**Chemical potential of a molecular gas reservoir: N₂ over a nitride at 1300 K**

A nitride film in a furnace exchanges nitrogen with the gas above it. Whether the crystal keeps its nitrogen, and how many nitrogen vacancies it holds in equilibrium, depends on the free energy that one nitrogen atom has in the gas. A first-principles calculation gives the energy of one N₂ molecule at rest. The task is to carry that energy to the temperature and pressure of the furnace.

**1. The result and its conventions**

The gas is ideal and consists of N linear molecules of mass m in a volume V, at temperature T and pressure p. All energies are per molecule unless a line says otherwise, and k is Boltzmann's constant. The symbols are:

- E_DFT: the computed energy of the molecule with its nuclei at rest at the bottom of the potential curve.
- E_ZP = kθ_vib/2: the zero-point energy of the harmonic stretch, with θ_vib = ħω/k.
- E₀ = E_DFT + E_ZP: the energy of the molecule at rest in its lowest level.
- Λ = h/√(2πmkT): the thermal wavelength.
- θ_rot = ħ²/(2Ik): the rotational temperature, with I the moment of inertia.
- σ: the symmetry number, two for equal nuclei and one for different nuclei.
- g_el: the degeneracy of the electronic ground level.

The chemical potential is

μ(T,p) = E_DFT + E_ZP + kT ln(pΛ³/kT) − kT ln(g_el q_rot q_vib)   (1)

with

q_rot = T/(σθ_rot),  q_vib = 1/(1 − exp(−θ_vib/T)).

An equivalent form uses the enthalpy H and entropy S per molecule, with p₀ a reference pressure:

μ(T,p) = E_DFT + E_ZP + [H(T) − H(0)] − T S(T,p₀) + kT ln(p/p₀)   (2)

Here H(0) = E₀. The chemical potential of one nitrogen atom in equilibrium with the gas is half of μ, because N₂ ⇌ N + N requires μ = μ_N + μ_N.

Two conventions need care. First, q_vib counts energy from the lowest vibrational level. Counted from the bottom of the curve, the sum is exp(−½θ_vib/T) q_vib, and −kT times its logarithm already contains E_ZP. Whoever uses that sum must drop the separate E_ZP.

Second, the degeneracy of the nuclear spins is left out, in the gas and in the solid alike. It is a factor 2i + 1 per atom of nuclear spin i in both phases, provided that kT far exceeds the nuclear-spin splittings, and so it cancels when an atom passes from one phase to the other.

**2. First derivation: a gas in a heat bath**

Let the gas be in contact with a heat bath at temperature T. Each quantum state of energy E then has a weight exp(−E/kT). The sum of these weights over all states of N molecules is Z_N, and the free energy is F_N = −kT ln Z_N.

*Step 1: from N molecules to one.* The molecules do not interact, so the energies add and the weights multiply. Let q be the sum of weights over the states of one molecule. The product q^N counts each assignment of molecules to states. If the occupied states are all different, N! such assignments describe the same state of the gas. In a gas with pΛ³/kT ≪ 1 there are far more thermally accessible states than molecules, and double occupation can be left out. Then

Z_N = q^N/N!.

*Step 2: translation.* In a cubic box of edge L, motion along one edge has the energies h²n²/(8mL²), n = 1, 2, 3, … For L ≫ Λ the sum becomes an integral:

∫₀^∞ exp[−h²n²/(8mL²kT)] dn = L√(2πmkT)/h = L/Λ.

Three directions give V/Λ³.

*Step 3: rotation.* A rigid linear molecule has levels kθ_rot j(j+1), each with (2j+1) states. For T ≫ θ_rot and two different nuclei,

Σ (2j+1) exp[−j(j+1)θ_rot/T] → ∫₀^∞ exp(−yθ_rot/T) dy = T/θ_rot,

where y = j(j+1) and dy = (2j+1) dj.

With two equal nuclei, the exchange symmetry ties the even j to one set of nuclear-spin states and the odd j to the other set. The sum over even j = 2n becomes

∫₀^∞ (4n+1) exp[−2n(2n+1)θ_rot/T] dn = T/(2θ_rot),

and the odd j give the same limit. The two spin sets have (i+1)(2i+1) and i(2i+1) members, together (2i+1)². The combined sum is therefore (2i+1)² T/(2θ_rot). Dropping the spin factor by the convention above leaves T/(σθ_rot) with σ = 2.

*Step 4: vibration and electrons.* Above the lowest level the harmonic stretch has the energies vkθ_vib, v = 0, 1, 2, … Their weights form a geometric series:

Σ exp(−vθ_vib/T) = 1/(1 − exp(−θ_vib/T)) = q_vib.

If the excited electronic levels lie far above kT, the electrons contribute the factor g_el. Collecting the factors,

q = exp(−E₀/kT) (V/Λ³) g_el q_rot q_vib.

*Step 5: add one molecule.* The chemical potential is the rise of F when one molecule is added at fixed T and V. Comparing N molecules with N − 1,

μ = F_N − F_(N−1) = −kT ln(Z_N/Z_(N−1)) = −kT ln(q/N).

*Step 6: bring in the pressure.* Since q is proportional to V, F_N contains the volume as −NkT ln V. Hence p = −(∂F/∂V) = NkT/V, or V/N = kT/p. Inserting this into q/N,

μ = E₀ − kT ln[(kT/pΛ³) g_el q_rot q_vib].

Splitting the logarithm gives equation (1).

**3. Second derivation: counting the states of an isolated gas**

Now let the gas be isolated, with fixed energy, volume and number of molecules. All states with these values are equally likely. The entropy is k times the logarithm of their number, and temperature follows from it. No thermal weights and no sum q are used.

Write the total energy as

E = NE₀ + K + Mkθ_vib,

where K is the kinetic energy of translation and rotation, and M is the number of vibrational quanta in the whole gas.

*Step 1: count translation and rotation.* Each molecule has three momentum components and two components of angular momentum perpendicular to its axis. Treated classically, its phase-space volume element is

dV · dΩ · d³p · d²ℓ,

where Ω is the solid angle of the axis and ℓ the angular momentum. One quantum state occupies the volume h⁵. The distinct orientations fill 4π/σ, since turning a molecule with equal nuclei end to end gives the same configuration.

The condition on the kinetic energy is

Σ ½(p²/m + ℓ²/I) ≤ K.

After division of p by √2 √m and of ℓ by √2 √I this is a ball of radius √K in a space with five dimensions per molecule. Its volume is π^(5N/2) K^(5N/2)/Γ(1 + (5/2)N). With 1/N! for identical molecules in a dilute gas, the number of states is

W_K = (1/N!) [4πV/(σh⁵)]^N (2πm)^(3N/2) (2πI)^N K^(5N/2)/Γ(1 + (5/2)N).

This counts states up to K. Since W_K grows as K^(5N/2), a shell from K(1−f) to K, with f fixed between 0 and 1, contains the fraction 1 − (1−f)^(5N/2) of them. This fraction tends to 1 for large N, so the entropy per molecule is the same.

Stirling's formula, ln N! ≈ N ln N − N, gives

S_K = Nk { ln(V/N) + ln[4π/(σh⁵)] + (3/2) ln(2πm) + ln(2πI) + (5/2) ln[(2/5)K/N] + 7/2 }.

The 7/2 is the sum of 1 from N! and 5/2 from the gamma function.

*Step 2: count the vibrations.* M quanta can be distributed over N oscillators in (M+N−1)!/[M!(N−1)!] ways. With x = M/N and N large,

S_vib = Nk [(1+x) ln(1+x) − x ln x].

The electronic degeneracy adds Nk ln g_el.

*Step 3: find the temperature.* Energy can pass between K and the quanta. The number of possible divisions grows in proportion to N, so its logarithm per molecule vanishes for large N, and the division with the most states sets the entropy. At this maximum both parts have the same derivative of entropy with respect to energy, and this derivative is 1/T:

∂S_K/∂K = (5/2)Nk/K = 1/T, so K = (5/2)NkT;

(1/kθ_vib) ∂S_vib/∂M = (1/θ_vib) ln[(1+x)/x] = 1/T, so x = 1/(exp(θ_vib/T) − 1).

The pressure follows from p/T = ∂S/∂V = Nk/V.

*Step 4: write enthalpy and entropy per molecule.* The enthalpy is energy plus pV/N = kT:

H(T) = E₀ + (7/2)kT + xkθ_vib.   (3)

For the entropy, (2/5)K/N is replaced by kT and V/N by kT/p. The translational terms combine into ln(kT/pΛ³). The rotational terms combine into

ln[(4π/σ)(2πIkT)/h²] = ln[8π²IkT/(σh²)] = ln[T/(σθ_rot)] = ln q_rot.

In the vibrational part, 1 + x = q_vib and ln[(1+x)/x] = θ_vib/T, so

(1+x) ln(1+x) − x ln x = ln q_vib + xθ_vib/T.

Together,

S(T,p) = k [ln(kT/pΛ³) + ln(g_el q_rot q_vib) + 7/2 + xθ_vib/T].   (4)

*Step 5: obtain μ.* Doubling E, V and N doubles S in the formulas above. Euler's theorem for such a function, with the derivatives 1/T, p/T and −μ/T, gives E + pV − TS = μN. Per molecule,

μ = H(T) − T S(T,p).

Equation (4) contains the pressure as −k ln p, so S(T,p) = S(T,p₀) − k ln(p/p₀). Adding and subtracting H(0) = E₀ yields equation (2).

Inserting (3) and (4) instead, the terms (7/2)kT and xkθ_vib cancel between H and TS. What remains is

μ = E₀ − kT ln(kT/pΛ³) − kT ln(g_el q_rot q_vib),

which is equation (1).

**4. What each route assumes**

Both routes assume:

- an ideal gas with pΛ³/kT ≪ 1;
- independent translation, rotation and vibration, with a rigid rotor and a harmonic stretch;
- T ≫ θ_rot and a box much wider than Λ;
- one electronic level within reach of kT.

The first route assumes a heat bath and the weights exp(−E/kT). It obtains μ as a difference between N and N − 1 molecules, so it needs no Stirling formula. Its rotational and vibrational factors are sums over levels. If T is not far above θ_rot, or if the stretch is anharmonic, the sum over the actual levels can replace the closed formula without a change in the other steps.

The second route assumes an isolated gas with equally likely states. It needs large N for Stirling's formula, for replacing the energy shell by all states up to K, for the choice of the most probable energy division, and for the doubling property of S. It treats rotation classically from the start. In return it delivers H and S separately.

The step μ = H − TS does not depend on the rotor or oscillator model. Equation (2) therefore holds for any ideal gas whose H(T) − H(0) and S(T,p₀) are known, if E_ZP is the total zero-point energy of the actual molecule and the entropy follows the same nuclear-spin convention. Values per mole must first be divided by Avogadro's number.

**5. Numbers for the furnace**

The temperature is 1300 K, the reference pressure 100 kPa, and the molecular mass 28 amu. The other molecular data are assumed parameters of a model N₂: θ_rot = 2.9 K, θ_vib = 3400 K and g_el = 1. The symmetry number is σ = 2.

The intermediate values are:

- kT = 112 meV
- Λ = 9.15 pm
- p₀Λ³/kT = 4.27 × 10⁻⁹
- q_rot = 224
- q_vib = 1.08
- E_ZP = 0.146 eV

The third value confirms the dilute-gas condition. The contributions to μ − E₀ at p₀ are:

| Contribution | Formula | Value (eV per molecule) |
|---|---|---|
| Translation | kT ln(p₀Λ³/kT) | −2.16 |
| Rotation | −kT ln q_rot | −0.606 |
| Vibration | −kT ln q_vib | −0.00851 |
| Sum | μ − E₀ | −2.774 |

Translation is the largest contribution and vibration the smallest.

Equation (2) provides a check. From (3), H(T) − H(0) = 0.415 eV. From (4), S(T,p₀) = 2.45 meV/K. Their combination H(T) − H(0) − TS is −2.774 eV, the sum in the table.

For a solid, the useful quantity is the shift per nitrogen atom,

Δμ_N(T,p) = ½[μ(T,p) − E₀] = ½[μ(T,p₀) − E₀] + ½kT ln(p/p₀).

| N₂ pressure | Δμ_N (eV per atom) |
|---|---|
| 1 kPa | −1.64 |
| 100 kPa | −1.39 |
| 10 MPa | −1.13 |

A tenfold rise in pressure raises Δμ_N by 129 meV.

The temperature slope follows from differentiating (1) at fixed pressure, which gives ∂μ/∂T = −S. At p₀ the shift per atom thus changes by −1.23 meV/K. A furnace that runs hotter at the same pressure offers nitrogen at a lower chemical potential.

The curves of Δμ_N against temperature steepen and spread apart as the gas gets hotter. They are drawn for N₂ pressures of 1 kPa, 100 kPa and 10 MPa, with the molecular data of the model N₂ held fixed. The vertical line marks the furnace temperature of 1300 K, where the curves take the values in the table.

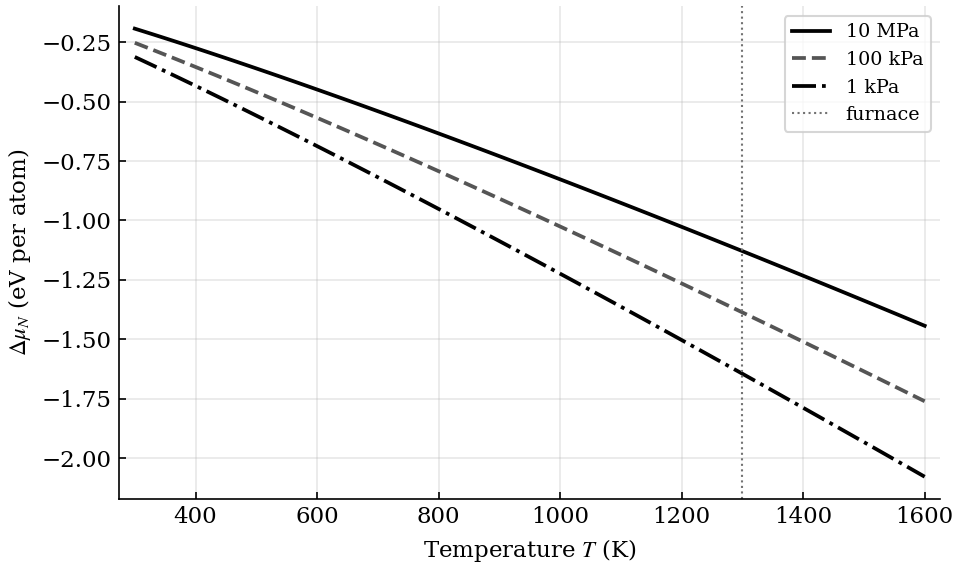

**6. Does the nitride keep its nitrogen?**

Let a model nitride MN stand in for GaN. It can decompose into a pure condensed metal M and gas:

MN → M + ½N₂.

Let g_MN and g_M be the free energies of the two condensed phases per formula unit at the furnace temperature, taken as independent of pressure. Define

w = g_MN − g_M − ½E₀.

The free energy change of the decomposition is g_M + ½μ − g_MN = Δμ_N − w. The nitride is stable against this reaction when Δμ_N > w. At the boundary Δμ_N = w, and the expression for Δμ_N gives the equilibrium pressure

p_eq = p₀ exp{[2w − (μ(T,p₀) − E₀)]/kT}.

For an assumed w = −1.2 eV, the model gives p_eq = 2.81 MPa. At 100 kPa of N₂ this model nitride is therefore unstable against loss of nitrogen, and at 10 MPa it is stable. These are statements about equilibrium and contain no rate of decomposition.

The exponential makes the pressure sensitive to errors in the energies. If w is too high by 0.1 eV, p_eq is too high by the factor exp(2δw/kT) = 5.96. An error in the molecular energy enters differently: if E_DFT of N₂ is too high by ε, then w is too low by ε/2, and p_eq is multiplied by exp(−ε/kT). For ε = 0.1 eV this factor is 0.410.

**7. Pressure and nitrogen vacancies**

To make a neutral nitrogen vacancy, one atom moves from the crystal to the reservoir. The formation free energy is

g_vac = G(crystal with vacancy) + ½μ(T,p) − G(perfect crystal).

For dilute vacancies that do not interact, the equilibrium concentration is proportional to exp(−g_vac/kT). The pressure enters through ½kT ln p, if the free energies of the crystals are taken as independent of pressure. Hence

vacancy concentration ∝ p^(−1/2).

Within the stable range p > p_eq, four times the N₂ pressure halves the equilibrium concentration of neutral vacancies at fixed temperature. The exponent ½ comes from the two atoms in each gas molecule.

**8. Procedure**

1. Compute E_DFT for one molecule and add E_ZP once.
2. Evaluate Λ, q_rot and q_vib at the furnace temperature, or take H(T) − H(0) and S(T,p₀) from a table.
3. Insert the partial pressure of N₂. In an ideal mixture N₂ has the chemical potential (1) at its own partial pressure, because the molecules do not interact and V/N = kT/p holds with N the number of N₂ molecules and p their partial pressure.
4. Divide μ by two to obtain the value per nitrogen atom.
5. Use the same electronic-structure method and the same energy zero for the gas and the solids, so that differences such as w are defined.